**1. Beside the premises.** The mean time to failure (MTTF) of a system exposed to soft errors is derived here from four premises.

- **P1.** Upsets that error correction does not remove arrive as a Poisson process of constant rate $\lambda>0$, independent of the workload. The counts in disjoint time intervals are independent, and the count in an interval of length $\tau$ has a Poisson distribution with mean $\lambda\tau$.
- **P2.** The workload repeats with period $L$. Each cycle consists of a vulnerable phase of length $A$ followed by an immune phase of length $B=L-A$, with $0<A<L$.
- **P3.** An upset in a vulnerable phase causes failure at that instant. An upset in an immune phase has no effect, then or later.
- **P4.** The system is intact at $t=0$, which is the beginning of a vulnerable phase.

Let $v(t)$ equal 1 in vulnerable phases and 0 in immune phases. Two dimensionless numbers are used throughout:

$$a=\frac1L\int_0^L v(t)\,dt=\frac AL,\qquad x=\lambda A .$$

The first is the averaged vulnerability factor (AVF). The second is the mean number of upsets in one vulnerable phase. The time of the first failure is $T$, and its mean under P1–P4 is written $M_0$.

**2. Beside the survival function.** The vulnerable time accumulated up to $t$ is

$$W(t)=\int_0^t v(t')\,dt' .$$

By P3, the system survives to $t$ when the vulnerable parts of $[0,t]$ contain no upset. These parts are disjoint intervals of total length $W(t)$. By P1, an interval of length $\tau$ is empty with probability $e^{-\lambda\tau}$, and the probabilities for disjoint intervals multiply. Hence

$$S(t)=\Pr(T>t)=e^{-\lambda W(t)} . \tag{1}$$

Write $t=kL+u$, with $k=0,1,2,\dots$ and $0\le u<L$. Each of the $k$ completed cycles contributes $A$ to $W$. By P4 the current cycle begins with its vulnerable phase, so it contributes $u$ until $u$ reaches $A$ and nothing further afterwards:

$$W(kL+u)=kA+\min(u,A),\qquad S(kL+u)=e^{-kx}\,S(u). \tag{2}$$

The survival curve thus falls exponentially in each vulnerable phase and is flat in each immune phase. Each full cycle multiplies it by $e^{-x}$.

**3. Beside the integral for the mean.** A nonnegative time $T$ equals the integral, over $t\ge0$, of the function that is 1 for $t<T$ and 0 otherwise. This function is nonnegative, so Tonelli's theorem allows the expectation to be taken inside the integral, where it gives $S(t)$. Splitting the time axis into cycles and using (2),

$$M_0=\int_0^\infty S(t)\,dt=\sum_{k=0}^\infty e^{-kx}\int_0^L S(u)\,du .$$

The integral over one cycle has a decaying part and a flat part:

$$\int_0^L S(u)\,du=\int_0^A e^{-\lambda u}\,du+B\,e^{-x}=\frac{1-e^{-x}}{\lambda}+B\,e^{-x}.$$

Since $x>0$, the geometric series converges to $1/(1-e^{-x})$. The factor $1-e^{-x}$ cancels in the first term, and $e^{-x}/(1-e^{-x})=1/(e^x-1)$ in the second. The result is

$$\boxed{\,M_0=\frac1\lambda+\frac{L-A}{e^{\lambda A}-1}\,} \tag{3}$$

No expansion was made, so (3) holds under P1–P4 for every $\lambda>0$ and every $0<A<L$.

**4. Beside the two terms of the result.** A second derivation identifies each term. Remove the immune phases from the time axis and lay the vulnerable phases end to end. By the independence in P1, the upsets on this shortened axis again form a Poisson process of rate $\lambda$. The position $V=W(T)$ of the first one is therefore exponentially distributed, with $\Pr(V>w)=e^{-\lambda w}$ and mean $1/\lambda$.

Before it fails, the system completes $K=\lfloor V/A\rfloor$ vulnerable phases, where $\lfloor\cdot\rfloor$ denotes the integer part. Each of them is followed by one whole immune phase. Putting these back gives

$$T=V+B\,\lfloor V/A\rfloor . \tag{4}$$

The event $K\ge k$ is the event $V\ge kA$, of probability $e^{-kx}$. The mean of a nonnegative integer variable is the sum of its tail probabilities, so

$$\langle K\rangle=\sum_{k=1}^\infty e^{-kx}=\frac1{e^x-1}. \tag{5}$$

The mean of a sum is the sum of the means whether or not the terms are independent, and (4) with (5) returns (3). The first term of (3) is the mean vulnerable time spent before failure. The second is the mean immune time spent before failure.

**5. Beside the step that averages the vulnerability.** The AVF estimate replaces $v(t)$ by its mean $a$. Then $W(t)$ becomes $at$, the survival function becomes $S_{\rm AVF}(t)=e^{-\lambda at}$, and its integral is

$$M_{\rm AVF}=\frac1{\lambda a}=\frac{L}{\lambda A}=\frac1\lambda+\frac Bx . \tag{6}$$

The last form follows from $L=A+B$. To see what the replacement changes, subtract $at$ from (2), using $aL=A$:

$$W(t)-at=\begin{cases}(1-a)\,u, & 0\le u\le A,\\ a\,(L-u), & A\le u<L.\end{cases}$$

This difference vanishes at the cycle boundaries and is positive between them. The averaged model therefore gives the correct probability of surviving any whole number of cycles, and too high a survival probability at every other time. The MTTF integrates over all times, so $M_{\rm AVF}>M_0$.

Comparison of (6) with (3) locates the excess. The estimate uses $1/x=\langle V/A\rangle$ for the number of immune phases, where (4) requires $\langle\lfloor V/A\rfloor\rangle$. It credits the last, unfinished vulnerable phase with a proportional share of an immune phase that the system never reaches:

$$M_{\rm AVF}-M_0=B\left\langle \frac VA-\left\lfloor \frac VA\right\rfloor\right\rangle=B\left(\frac1x-\frac1{e^x-1}\right). \tag{7}$$

**6. Beside the words "long phases".** Divide (3) by (6), that is, multiply it by $\lambda a$. Since $\lambda aB=\lambda AB/L=(1-a)x$,

$$\frac{M_0}{M_{\rm AVF}}=a+(1-a)\,g(x),\qquad g(x)=\frac{x}{e^x-1}. \tag{8}$$

Define the relative error with the estimate as the denominator:

$$\delta(x)=\frac{M_{\rm AVF}-M_0}{M_{\rm AVF}}=(1-a)\,[1-g(x)] . \tag{9}$$

The reciprocal of $g$ has the power series

$$\frac1{g(x)}=\frac{e^x-1}{x}=\sum_{n=0}^\infty\frac{x^n}{(n+1)!},$$

whose coefficients are all positive. It rises strictly from 1 without bound as $x$ goes from 0 to infinity. Hence $g$ falls strictly from 1 to 0, and $\delta$ rises strictly from 0 to $1-a$.

At fixed $a$, the error depends on $\lambda$ and $A$ through their product. A vulnerable phase is therefore long when it is long compared with $1/\lambda$, and raising the upset rate has the same effect on $\delta$ as stretching the cycle. If the cycle is stretched at fixed $a$ and $\lambda$, the estimate (6) does not change, while (8) gives

$$M_0\to\frac1\lambda,\qquad \frac{M_{\rm AVF}}{M_0}\to\frac1a=\frac LA\qquad(x\to\infty).$$

In this limit the probability $e^{-x}$ of reaching the first immune phase tends to zero. The whole gain $L/A$ in lifetime that the estimate attributes to the immune phases is lost.

**7. Beside the condition $\lambda A\ll1$.** Two-sided bounds turn this condition into a quantitative one. From $\coth(x/2)=1+2/(e^x-1)$,

$$g(x)=1-\frac x2+\eta(x),\qquad \eta(x)=\frac x2\coth\frac x2-1 . \tag{10}$$

Put $y=x/2$ and define

$$p(y)=y\cosh y-\sinh y,\qquad q(y)=\left(1+\frac{y^2}{3}\right)\sinh y-y\cosh y .$$

Both vanish at $y=0$. Their derivatives are $p'=y\sinh y$ and $q'=y\,p/3$. For $y>0$ the first is positive, so $p>0$; then the second is positive, so $q>0$. Dividing by $\sinh y$ gives $p/\sinh y=\eta$ and $q/\sinh y=y^2/3-\eta$. Therefore

$$0<\eta(x)<\frac{x^2}{12}\qquad(x>0). \tag{11}$$

By (9) and (10), $\delta=(1-a)(x/2-\eta)$. Combining (11) with $\delta<1-a$ from note 6,

$$(1-a)\left(\frac x2-\frac{x^2}{12}\right)<\delta<(1-a)\min\left(\frac x2,\,1\right). \tag{12}$$

The leading error at small $x$ is thus $(1-a)x/2$, and the correction to it is smaller in size than $(1-a)x^2/12$.

Now require $\delta\le\varepsilon$ for a chosen tolerance $\varepsilon>0$. If $1-a\le\varepsilon$, the immune phase is so small a part of the cycle that (12) guarantees the tolerance at every $x$. If $1-a>\varepsilon$, the monotonic rise of $\delta$ shows that the tolerance is met for $x\le x_\varepsilon$ and violated beyond it, where $x_\varepsilon$ is the single root of

$$g(x_\varepsilon)=1-\frac{\varepsilon}{1-a}. \tag{13}$$

By (12), the simpler condition $x\le2\varepsilon/(1-a)$ is sufficient. For a tolerance much smaller than $1-a$, the right side of (13) is close to 1, so meeting the tolerance requires $\lambda A\ll1$.

The absolute error behaves differently. Equations (7) and (10) give $M_{\rm AVF}-M_0=B\,(1/2-\eta/x)$, which by (11) tends to $B/2$ as $\lambda\to0$ at fixed $A$ and $L$. The estimate becomes relatively accurate because the lifetime grows while this offset of half an immune phase stays finite.

**8. Beside the choice of the starting time.** Replace P4 by a start at phase $s$ of the cycle, $0\le s<L$, with the system intact. Call the mean time from that start to failure $M(s)$, so that $M(0)=M_0$. By P1, a system that survives to the beginning of a cycle has the mean remaining life $M_0$, whatever happened earlier.

For $0\le s<A$, the current vulnerable phase has $A-s$ left to run. The system survives it with probability $e^{-\lambda(A-s)}$, then passes through the immune phase and begins a new cycle:

$$M(s)=\frac{1-e^{-\lambda(A-s)}}{\lambda}+e^{-\lambda(A-s)}\,(B+M_0).$$

By (3), $B+M_0-1/\lambda=Be^x/(e^x-1)$, and $e^{-\lambda(A-s)}e^x=e^{\lambda s}$. For $A\le s<L$, the system waits for the time $L-s$ without risk and then begins a new cycle. Together,

$$M(s)=\begin{cases}\dfrac1\lambda+\dfrac{B\,e^{\lambda s}}{e^x-1}, & 0\le s<A,\\[2ex] M_0+L-s, & A\le s<L.\end{cases} \tag{14}$$

The first branch rises from $M_0$ to $M_0+B$, and the second falls back to $M_0$. Equation (3) is therefore the smallest MTTF over all starting phases. The largest, $M_0+B$, belongs to a start at the beginning of the immune phase.

**9. Beside the meaning of $L/(\lambda A)$.** Average the first branch of (14) uniformly over the vulnerable phase. Since $\int_0^A e^{\lambda s}ds=(e^x-1)/\lambda$,

$$\frac1A\int_0^A M(s)\,ds=\frac1\lambda+\frac{B}{\lambda A}=M_{\rm AVF}. \tag{15}$$

To interpret this identity, suppose that the system is restored instantly after each failure and that the schedule runs on undisturbed. Failures then form a Poisson process of intensity $\lambda v(t)$. The intensity is constant within the vulnerable phase, so in the long run the phases at which failures occur are uniform on $[0,A)$. The mean wait after a failure at phase $s$ is $M(s)$, and (15) is the long-run mean time between failures. Counting gives the same value: there are on average $\lambda A$ failures in each cycle of length $L$.

Under this repair premise, $L/(\lambda A)$ is the mean time between failures at every $x$. The breakdown in (8) concerns its use as the mean time to the first failure from a prescribed start.

Equation (15) also places $M_{\rm AVF}$ between $M_0$ and $M_0+B$, the range of $M(s)$. For every starting phase, therefore,

$$\frac{|M(s)-M_{\rm AVF}|}{M_{\rm AVF}}<\frac{B}{M_{\rm AVF}}=(1-a)\,x ,$$

and $\lambda A\ll1$ is sufficient for a small relative error wherever the clock is started.

**10. Beside a start at a random time.** Let $s$ be uniform over the whole cycle and independent of the upsets. By (15) the vulnerable phase contributes $L/\lambda$ to the integral of $M(s)$. By (14) the immune phase contributes $BM_0+B^2/2$. Inserting (3) and using $1/2+1/(e^x-1)=\tfrac12\coth(x/2)$,

$$\overline M=\frac1L\int_0^L M(s)\,ds=\frac{2-a}{\lambda}+\frac{B^2}{2L}\coth\frac x2 .$$

Multiply by $\lambda a$, and use $a(2-a)=1-(1-a)^2$ and $\lambda aB^2/L=(1-a)^2x$:

$$\frac{\overline M}{M_{\rm AVF}}=1+(1-a)^2\,\eta(x). \tag{16}$$

By (11), the estimate now lies below the true mean, and the difference is less than $(1-a)^2x^2/12$ of the estimate. Randomising the start removes the first-order error and reverses the sign of the discrepancy.

The breakdown for long phases remains. Since $\coth(x/2)>1$, we have $\eta>x/2-1$, so the ratio (16) grows without bound with $x$. As $\lambda\to\infty$ at fixed $A$ and $L$, the estimate tends to zero while $\overline M\to B^2/(2L)$. This limit is the probability $B/L$ of starting in the immune phase times the mean wait $B/2$ for that phase to end.

**11. Beside the passage from one node to a cluster.** Take $N$ nodes that each obey P1–P4 with upset rate $\lambda_1$. Assume that their upsets are independent, that they share one schedule, and that the failure of any node counts as a failure of the cluster. The cluster survives when all nodes do, so by (1)

$$S(t)=\left[e^{-\lambda_1W(t)}\right]^N=e^{-N\lambda_1W(t)} .$$

All preceding results then apply with $\lambda=N\lambda_1$ and $x=Nx_1$, where $x_1=\lambda_1A$. The condition of note 7 has to be met by the cluster's $x$, which grows in proportion to $N$.

For independent exponential lifetimes, the reciprocals of the MTTFs add. Applying that rule here would mean dividing the MTTF of one node by $N$. By (9), this procedure and the true result are

$$M_{\rm sum}=[1-\delta(x_1)]\,M_{\rm AVF},\qquad M_0=[1-\delta(Nx_1)]\,M_{\rm AVF},$$

with $M_{\rm AVF}=L/(N\lambda_1A)$ in both. Since $\delta$ increases, $M_{\rm sum}>M_0$ for $N>1$, even though the single-node MTTF was taken from (3). The rule's premise is not met, because the node survival function (2) has flat parts and is not exponential.

Now replace the shared schedule by a staggered one. Divide the nodes into $n$ equal groups, shift successive groups by $L/n$, and let $A=mL/n$ with a whole number $m$. At any instant the phases of the groups are spaced by $L/n$ around the cycle, so $m$ of them lie in $[0,A)$. The cluster then has the constant failure rate $(m/n)N\lambda_1=a\lambda$. Its lifetime is exponential with mean $M_{\rm AVF}$, at every $x$ and for every starting time.

**12. Beside the numbers: a cluster with a day–night cycle.** Consider a model cluster with a cycle of $L=$ 24 h. Its assumed parameters are $N=$ 30000 nodes, an uncorrected upset rate of $\lambda_1=$ 10⁻⁵ per node per hour, and a vulnerable daytime phase of $A=$ 8 h. During the remaining 16 h the nodes are assumed to be idle and to hold no state that is used later, as P3 requires. The results below belong to this model.

The vulnerability factor is $a=$ 0.333. A single node has $x_1=$ 8.00 × 10⁻⁵, and its AVF estimate has the relative error $\delta(x_1)=$ 2.67 × 10⁻⁵. The cluster on a shared schedule has $\lambda=$ 0.300 per hour and $x=$ 2.40.

Equation (6) gives $M_{\rm AVF}=$ 10 h, and adding the reciprocal node MTTFs gives $M_{\rm sum}=$ 9.9997 h. For a start at the beginning of the day, (3) gives 3.33 h of vulnerable time plus 1.60 h of immune time, so that $M_0=$ 4.93 h. The estimate is more than twice the true value. Its relative error, $\delta=$ 0.507, lies between the bounds 0.480 and 0.667 of (12).

The cluster fails during its first daytime phase with probability $1-e^{-x}=$ 0.909, whereas the averaged model assigns $1-e^{-ax}=$ 0.551 to the same hours. By (5), the cluster lives through 0.0998 nights on average, whereas the estimate credits it with $1/x=$ 0.417.

Equations (14) and (16) give the dependence on the start:

| Start | MTTF (h) | MTTF divided by $M_{\rm AVF}$ |
|---|---|---|
| Beginning of the day, $s=0$ | 4.93 | 0.493 |
| Middle of the day, $s=A/2$ | 8.63 | 0.863 |
| Beginning of the night, $s=A$ | 20.9 | 2.09 |
| Middle of the night, $s=A+B/2$ | 12.9 | 1.29 |
| Uniformly random phase | 12.0 | 1.20 |

For a morning start and a tolerance of $\varepsilon=$ 0.05, equation (13) gives $x_\varepsilon=$ 0.154. On the shared schedule the AVF estimate therefore meets the tolerance up to about 1920 nodes, fewer than a tenth of this cluster. Dividing the full cluster into three equal groups shifted by $L/3$ realises the staggered case with $n=3$ and $m=1$. This leaves the vulnerability factor of every node unchanged and raises the MTTF for a morning start from 4.93 h to 10 h.

The MTTFs for different starts on the shared schedule all approach the AVF estimate at small $x$ and fan out as $x$ grows: for a start at the beginning or middle of the day the ratio to $M_{\rm AVF}$ falls towards $a$, while for a start at the beginning of the night or at a random phase it grows without bound. The curves follow from (8), (14) and (16) at fixed $a=$ 0.333. The vertical lines mark the tolerance limit for a morning start, $x_\varepsilon=$ 0.154, and the full cluster, $x=$ 2.40.

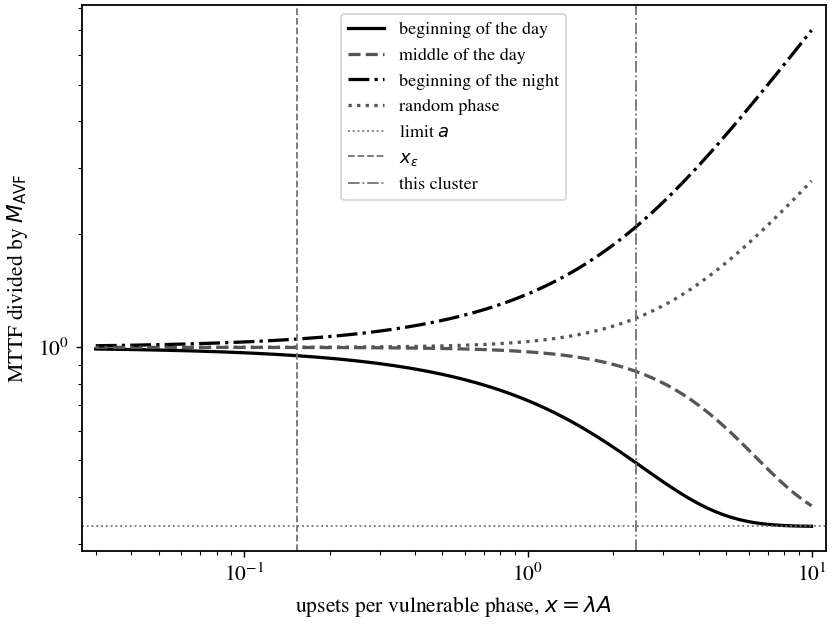

